# Long-range correction for a chain of H₂ molecules: what moves the tail?

## Setting

Dimerised hydrogen chain, one H₂ per cell, period $a$. Hartree atomic units: lengths in bohr, energies in $E_h$; $1\ \mathrm{n}E_h = 10^{-9}E_h$.

Coulomb interactions are summed explicitly out to the $N$-th neighbour on each side. The rest is the tail $T_N$ per cell, so

$$E = E_N + T_N .$$

$T_N>0$ means that the truncated energy $E_N$ is too low.

Premises:

- Cells are identical and neutral, with charge axially symmetric about the molecular axis.
- All molecules are parallel, at angle $\theta$ to the chain.
- Cells more than $N$ apart do not overlap.
- Pair terms are kept through $R^{-5}$.
- Each change below leaves all unnamed quantities fixed, the density included.

Moments about the bond midpoint, from the density matrix in the local basis:

$$Q_l=\sum_A Z_A r_A^lP_l(\cos\vartheta_A)-\sum_{g,ij}P^{g}_{ij}\,\langle\chi_i^0|r^lP_l(\cos\vartheta)|\chi_j^g\rangle .$$

Here $g$ labels cells, and $\vartheta$ is measured from the molecular axis. Names: $Q_1=\mu$, $Q_2=\Theta$, $Q_3=\Omega$.

## The tail

Replace each cell by charges $q_i$ at positions $z_i$ on its axis, with the same moments $Q_l=\sum_i q_iz_i^l$. For two cells at distance $R$, with $t=z_j-z_i$,

$$U=\sum_{ij}q_iq_j\sum_n\frac{(-t)^nP_n(\cos\theta)}{R^{n+1}} .$$

- Odd $n$ cancel: swapping $i$ and $j$ reverses $t$.
- $n=0$ vanishes by neutrality.
- $n=2$: $\sum q_iq_jt^2=-2\mu^2$.
- $n=4$: $\sum q_iq_jt^4=6\Theta^2-8\mu\Omega$.

Each cell has two neighbours at distance $na$ and owns half of each pair energy: one $U(na)$ per $n$. With $\zeta(s,N+1)=\sum_{n>N}n^{-s}$,

$$T_N=-\frac{2\mu^2P_2(\cos\theta)}{a^3}\,\zeta(3,N+1)+\frac{(6\Theta^2-8\mu\Omega)P_4(\cos\theta)}{a^5}\,\zeta(5,N+1).$$

Inversion symmetry gives $\mu=\Omega=0$. For molecules along the chain, $P_4(1)=1$:

$$T_N=\frac{6\Theta^2}{a^5}\,\zeta(5,N+1)\;\to\;\frac{3\Theta^2}{2a^5N^4}\quad(N\to\infty).$$

**Reference case.** Assumed model values $a=6$ and $\Theta=0.5$; $N=4$, $\theta=0$. Then $T_4=113\ \mathrm{n}E_h$.

## Question

How do the sign and size of the tail respond if, one at a time,

1. the period grows to $a=6.6$;
2. the cutoff doubles to $N=8$;
3. the molecules turn to $\theta=\pi/2$, or to $\theta=\pi/4$;
4. inversion symmetry is lost, and each cell gains a dipole along the chain, assumed $\mu=0.05$, with $\Omega=0$?

## Reasoning first

**1. Period.** Sign kept, size down. From $T\propto a^{-5}$, $\delta T/T\approx-5\,\delta a/a$, a loss of 50.0%. Since $a^{-5}$ is convex, the true loss is smaller.

**2. Cutoff.** Sign kept, size down. The limiting law suggests a factor $2^4$. But the sum starts at $N+1$. Since $n^{-5}$ is convex, each term lies below its integral from $n-\tfrac12$ to $n+\tfrac12$, so

$$\zeta(5,N+1)<\frac{1}{4(N+\frac12)^4}.$$

Using this bound as an estimate at both cutoffs gives a factor $(17/9)^4=12.7$.

**3. Orientation.** For dipoles, a turn from $\theta=0$ to $\pi/2$ reverses the sign, because $P_2$ goes from $1$ to $-\tfrac12$. Quadrupoles follow

$$P_4(\cos\theta)=\tfrac18\left(35\cos^4\theta-30\cos^2\theta+3\right).$$

- $\theta=\pi/2$: factor $3/8$, still positive.
- $\theta=\pi/4$: factor $-13/32$, sign reversed.

The plot below shows how the dipole and quadrupole terms vary with $\theta$, each divided by its own value at $\theta=0$, with $a$, $N$ and the moments held fixed. The quadrupole term changes sign twice, so it is reversed at $\pi/4$ but has its original sign again at $\pi/2$. The dipole term changes sign only once and ends reversed.

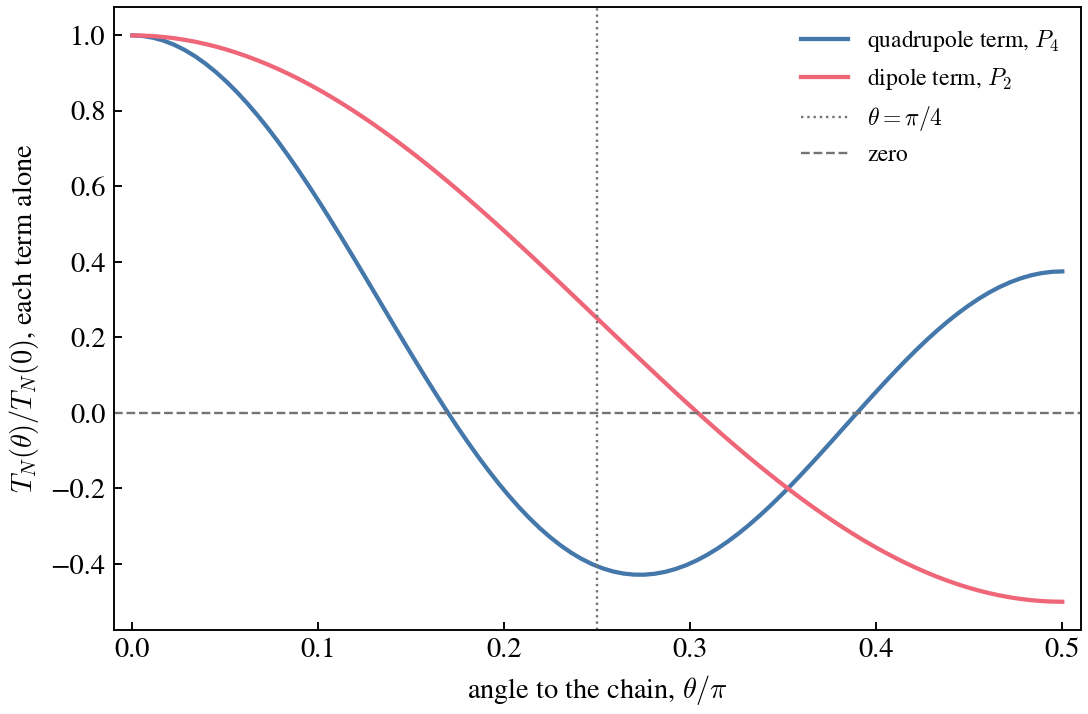

**4. Dipole.** Head-to-tail dipoles attract, so the new term is negative. It falls as $N^{-2}$, the quadrupole term as $N^{-4}$. Hence any nonzero $\mu$ wins at large enough $N$. At given $N$ the sign changes at

$$\mu_c=\frac{\Theta}{a}\sqrt{\frac{3\,\zeta(5,N+1)}{\zeta(3,N+1)}} .$$

For $N=4$, $\mu_c=0.0224$. The assumed dipole exceeds this: the tail turns negative.

## Calculation

| Case | $T_N$ / n$E_h$ | ratio to reference |
|---|---|---|
| reference | 113 | 1 |
| 1. $a=6.6$ | 70.2 | 0.621 |
| 2. $N=8$ | 9.13 | 0.0808 |
| 3. $\theta=\pi/2$ | 42.4 | 0.375 |
| 3. $\theta=\pi/4$ | −45.9 | −0.406 |
| 4. $\mu=0.05$ | −452 | −4.00 |

Check against the predictions:

- **1:** loss of 37.9%, below the linear estimate.
- **2:** reduction by a factor 12.4, below $2^4$ and close to the half-step estimate.
- **3:** sideways molecules keep the sign; the diagonal tilt reverses it. Without the tail, $E_N$ is then too high.
- **4:** the dipole part alone is −565 n$E_h$. It outweighs the quadrupole part and reverses the sign. A correction built from $\Theta$ alone would shift $E_N$ the wrong way.